# Energy-resolved transmission from a single wave packet

A particle of mass $m$ moves along $x$ in a real, time-independent potential $V(x)$ that decays at least exponentially as $|x|\to\infty$. For a wave number $k>0$, the energy is $E=\hbar^2k^2/2m$ and the velocity is $v=\hbar k/m$. The scattering state incident from the left has the limits

$$u_k(x)\to\begin{cases}e^{ikx}+r\,e^{-ikx}, & x\to-\infty,\\ \tau\,e^{ikx}, & x\to+\infty.\end{cases}\tag{1}$$

A surface lies *beyond the interaction region* if the potential is set to zero from there onward, so that $u_k$ takes its outgoing form. For any function $f(x)$, define the current

$$\mathcal J[f]=\frac{\hbar}{m}\,\mathrm{Im}\!\left(f^*\frac{\partial f}{\partial x}\right).$$

The transmission $T(E)$ is the transmitted current divided by the incident current.

## Problem 1. The current of a scattering state

Show that $\mathcal J[u_k]$ is independent of $x$, and express it through $T$.

**Solution.** The Schrödinger equation gives $u_k''=(2m/\hbar^2)(V-E)u_k$, with a real coefficient. Therefore

$$\frac{d\mathcal J}{dx}=\frac{\hbar}{m}\,\mathrm{Im}\left(|u_k'|^2+u_k^*u_k''\right)=0.$$

On the right, (1) gives $\mathcal J=v|\tau|^2$. On the left, the cross terms cancel and $\mathcal J=v(1-|r|^2)$. The incident wave carries the current $v$, so

$$T=|\tau|^2=1-|r|^2,\qquad \mathcal J[u_k]=vT.\tag{2}$$

## Problem 2. Extracting one energy from a packet

A packet is built from scattering states, with $E'=\hbar^2k'^2/2m$:

$$\psi(x,t)=\frac{1}{\sqrt{2\pi}}\int_0^\infty a(k')\,u_{k'}(x)\,e^{-iE't/\hbar}\,dk'.\tag{3}$$

Its incoming amplitude vanishes for $k\le0$ and is normalised in wave number, $\int|a|^2dk=1$. Evaluate the time-to-energy transform

$$\Phi(x,E)=\int_{-\infty}^{\infty}\psi(x,t)\,e^{iEt/\hbar}\,dt.$$

**Solution.** The time integral of $e^{i(E-E')t/\hbar}$ is $2\pi\hbar\,\delta(E-E')$. Since $dE'=\hbar v'\,dk'$, this equals $(2\pi/v)\,\delta(k'-k)$ for positive wave numbers. Hence

$$\Phi(x,E)=\frac{\sqrt{2\pi}}{v}\,a(k)\,u_k(x).\tag{4}$$

The transform is the stationary scattering state multiplied by a factor that is known from the incoming packet.

## Problem 3. The flux formula

Obtain $T(E)$ from $\Phi$. Then relate it to the total probability $P$ that the packet passes the surface.

**Solution.** The prefactor in (4) does not depend on $x$, so its squared modulus multiplies the current. With (2),

$$\mathcal J[\Phi]=\frac{2\pi|a|^2}{v^2}\,vT.$$

Wherever $a(k)\ne0$, we can solve for $T$:

$$\boxed{T(E)=\frac{v}{2\pi|a(k)|^2}\,\frac{\hbar}{m}\,\mathrm{Im}\!\left[\Phi^*\frac{\partial\Phi}{\partial x}\right]_{x=x_s}}\tag{5}$$

By Problem 1, the result does not depend on the position $x_s$ of the surface. The packet's shape cancels as well. One record of $\psi$ and $\partial\psi/\partial x$ at one surface thus gives $T$ at every energy that the packet contains.

By the continuity equation, $P$ is the time integral of the current. Parseval's theorem and $dE=\hbar v\,dk$ give

$$P=\int\mathcal J[\psi]\,dt=\int\mathcal J[\Phi]\,\frac{dE}{2\pi\hbar}=\int_0^\infty|a(k)|^2\,T\,dk.\tag{6}$$

The order of operations matters. Forming the current first and integrating over time gives an average of $T$. Transforming first and then forming the current resolves it in energy.

## Problem 4. Resolving the outgoing channels

Add a coordinate $y$, such as the transverse coordinate of a semiconductor wire or a molecular vibration. Outside the interaction region, let its motion separate into orthonormal modes $\chi_n(y)$ with thresholds $\epsilon_n$. The packet enters in mode 0. Find the probability of leaving on the right in mode $n$.

**Solution.** A channel is open if $E>\epsilon_n$. It then has the wave number $k_n=\sqrt{2m(E-\epsilon_n)}/\hbar$ and the velocity $v_n=\hbar k_n/m$. The transmission elements $S_{n0}$ of the scattering matrix are defined by the form of the state beyond the interaction region:

$$u=\sum_{n\ \mathrm{open}}\sqrt{\frac{v_0}{v_n}}\;S_{n0}\,e^{ik_nx}\chi_n(y)+\text{decaying terms}.$$

The square root makes $|S_{n0}|^2$ the ratio of the current in channel $n$ to the incident current.

Problem 2 carries over with $E=\epsilon_0+\hbar^2k_0^2/2m$ and $dE=\hbar v_0\,dk_0$. Projecting on an open mode gives

$$\Phi_n(x,E)=\int\chi_n^*\,\Phi\,dy=\sqrt{\frac{2\pi}{v_0v_n}}\;a(k_0)\,S_{n0}\,e^{ik_nx}.$$

This is a single plane wave, so $\mathcal J[\Phi_n]=v_n|\Phi_n|^2$ and

$$|S_{n0}|^2=\frac{v_0\,\mathcal J[\Phi_n]}{2\pi|a(k_0)|^2}=\frac{v_0v_n\,|\Phi_n|^2}{2\pi|a(k_0)|^2}.\tag{7}$$

When the full current is integrated over $y$, orthonormality removes the cross terms between channels. A closed channel contributes a constant times a real decaying exponential, which carries no current. The total transmission is therefore $T=\sum_{n\ \mathrm{open}}|S_{n0}|^2$.

## Problem 5. A finite, sampled record

Return to one channel. A propagation supplies $N$ samples at the times $l\,\Delta t$, and $\Phi$ is replaced by

$$\Phi_N(x,E)=\Delta t\sum_{l=0}^{N-1}\psi(x,l\Delta t)\,e^{iEl\Delta t/\hbar}.$$

Find the conditions on the time step and on the length of the record.

**Solution.** Insert (3) and sum the geometric series. With $\theta=(E-E')\Delta t/\hbar$,

$$\Phi_N=\frac{\Delta t}{\sqrt{2\pi}}\int_0^\infty a(k')\,u_{k'}(x)\,e^{i(N-1)\theta/2}\,\frac{\sin(N\theta/2)}{\sin(\theta/2)}\,dk'.\tag{8}$$

The delta function has become a peak whose first zeros lie at $E-E'=\pm2\pi\hbar/(N\Delta t)$. The peak repeats with the energy period $2\pi\hbar/\Delta t$.

If the sum ran over all integers $l$, Poisson's summation formula would turn it into $\sum_p\Phi(x,E+2\pi\hbar p/\Delta t)$, with integer $p$. Suppose that the packet occupies an energy band of width $W$ and that $E$ lies in this band. All terms with $p\ne0$ then vanish provided

$$\Delta t<\frac{2\pi\hbar}{W}.\tag{9}$$

Under this condition, $\Phi-\Phi_N$ equals the contribution of the omitted samples, $l<0$ and $l\ge N$. The record should therefore start before the packet reaches $x_s$ and continue until the signal there has decayed.

## Problem 6. The Eckart barrier

Find $\tau$ and $T$ for $V(x)=V_0/\cosh^2(x/L)$. Use $\xi=x/L$, $\kappa=kL$ and $g=2mV_0L^2/\hbar^2$, and take $g>1/4$.

**Solution.** The Schrödinger equation reads $u_{\xi\xi}+(\kappa^2-g/\cosh^2\xi)\,u=0$. Substitute $u=\tau e^{i\kappa\xi}F(z)$ with $z=1/(1+e^{2\xi})$. Since $dz/d\xi=-2z(1-z)$ and $1/\cosh^2\xi=4z(1-z)$,

$$z(1-z)F''+(1-i\kappa-2z)F'-gF=0.$$

This is the hypergeometric equation. The outgoing condition at $z=0$ requires $F(0)=1$, so

$$F={}_2F_1\!\left(\tfrac12+i\lambda,\tfrac12-i\lambda;\,1-i\kappa;\,z\right),\qquad\lambda=\sqrt{g-\tfrac14}.$$

As $\xi\to-\infty$, Gauss's connection formula splits $F$ into two parts. One is proportional to $(1-z)^{-i\kappa}\to e^{-2i\kappa\xi}$ and gives the reflected wave. The other tends to a constant, which must equal $1/\tau$ for the incident wave to have unit amplitude. This fixes

$$\tau=\frac{\Gamma(\tfrac12-i\kappa-i\lambda)\,\Gamma(\tfrac12-i\kappa+i\lambda)}{\Gamma(1-i\kappa)\,\Gamma(-i\kappa)}.\tag{10}$$

For real $s$, use $|\Gamma(\tfrac12+is)|^2=\pi/\cosh\pi s$ and $|\Gamma(1+is)\Gamma(is)|^2=\pi^2/\sinh^2\pi s$. The identity $\cosh(A+B)\cosh(A-B)=\sinh^2A+\cosh^2B$ then gives

$$T=\frac{\sinh^2\pi\kappa}{\sinh^2\pi\kappa+\cosh^2\pi\lambda}.\tag{11}$$

## Problem 7. Application to H + H₂

Model the exchange reaction H + H₂ → H₂ + H as motion along one coordinate over an Eckart barrier, with reactants on the left and products on the right. Assume a height $V_0$ = 0.4 eV and a width $L$ = 0.4 Å. Use the atom–diatom reduced mass $m=2m_\mathrm{H}/3$ along the whole path, with $m_\mathrm{H}$ = 1.008 amu. The reaction probabilities that follow are those of this model.

Take the Gaussian amplitude

$$a(k)=\left(\frac{2\sigma^2}{\pi}\right)^{1/4}e^{-\sigma^2(k-k_c)^2-ikx_0},$$

with $\sigma$ = 0.4 Å, $x_0$ = −3 Å and $\hbar^2k_c^2/2m$ = 0.4 eV. Set it to zero for $|k-k_c|>4/\sigma$. Sample the packet at $x_s$ = 3 Å every 2 fs. Recover $T(E)$ from records of 40, 60 and 100 samples, and compare with (11).

**Solution.**

*Barrier and packet.* The parameters give $g$ = 20.6, $\lambda$ = 4.51 and $k_c$ = 11.3 Å⁻¹. The retained band contains positive wave numbers, and the cut removes a norm of $\mathrm{erfc}(4\sqrt2)$ = 1.2 × 10⁻¹⁵. The band is $W$ = 1.41 eV wide. Condition (9) requires $\Delta t$ below 2.93 fs, which the chosen step satisfies.

*The record.* At the surface, $V/V_0$ = 1.2 × 10⁻⁶, and we treat it as lying beyond the interaction region. We generate the record from (3), using $u_{k'}=\tau e^{ik'x}$ with $\tau$ from (10). Its transform is then (8), and the $x$ derivative adds a factor $ik'$ under the integral. Both integrals are evaluated by the midpoint rule with 128 points across the band.

*One energy in detail.* At $E$ = 0.30 eV, the velocity is $v$ = 0.09282 Å/fs and the packet's weight is $|a|^2$ = 0.1525 Å. The longest record gives $\mathcal J[\Phi_N]$ = 0.2628 fs. This quantity has the unit of time because each factor of $\Phi$ contains a time integral. Equation (5) yields the pure number $T$ = 0.02546.

*All energies.* The same records give the remaining entries.

| $E$ (eV) | $T$, 80 fs record | $T$, 120 fs record | $T$, 200 fs record | $T$ from (11) |
|---|---|---|---|---|
| 0.20 | 0.03425 | 3.060 × 10⁻⁴ | 2.817 × 10⁻⁴ | 2.817 × 10⁻⁴ |
| 0.30 | 0.05252 | 0.02549 | 0.02546 | 0.02546 |
| 0.40 | 0.4379 | 0.5428 | 0.5433 | 0.5433 |
| 0.50 | 1.105 | 0.9723 | 0.9717 | 0.9717 |
| 0.60 | 0.9780 | 0.9987 | 0.9986 | 0.9986 |

A truncated record mixes energies according to (8), so its estimate of $T$ need not obey the bound $T\le1$ implied by (2). At the lowest energy, the relative error falls from 120 for the shortest record to 2.1 × 10⁻⁶ for the longest. The longest record agrees with (11) to one part in ten thousand at all five energies.

Compared with the exact curve (11) for $V_0$ = 0.4 eV and $L$ = 0.4 Å, the tabulated points from the 120 fs and 200 fs records follow $T$ over more than three orders of magnitude. The 80 fs record stays near the curve at and above the barrier top on this logarithmic scale, but lies far above it at the lowest energy, where the tunnelling signal is weakest.

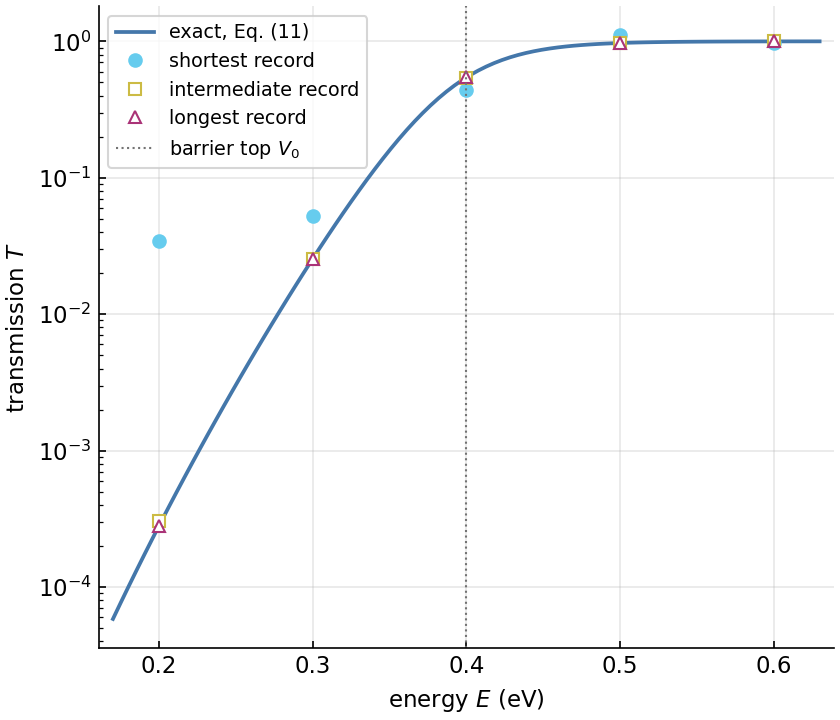

The time-integrated current (6) gives a single average for this packet, $P$ = 0.519. The flux formula (5) resolves the same packet into a reaction probability of 2.82 × 10⁻⁴ by tunnelling at 0.20 eV, below the barrier top, and a reflection probability of 0.0014 at 0.60 eV, above it.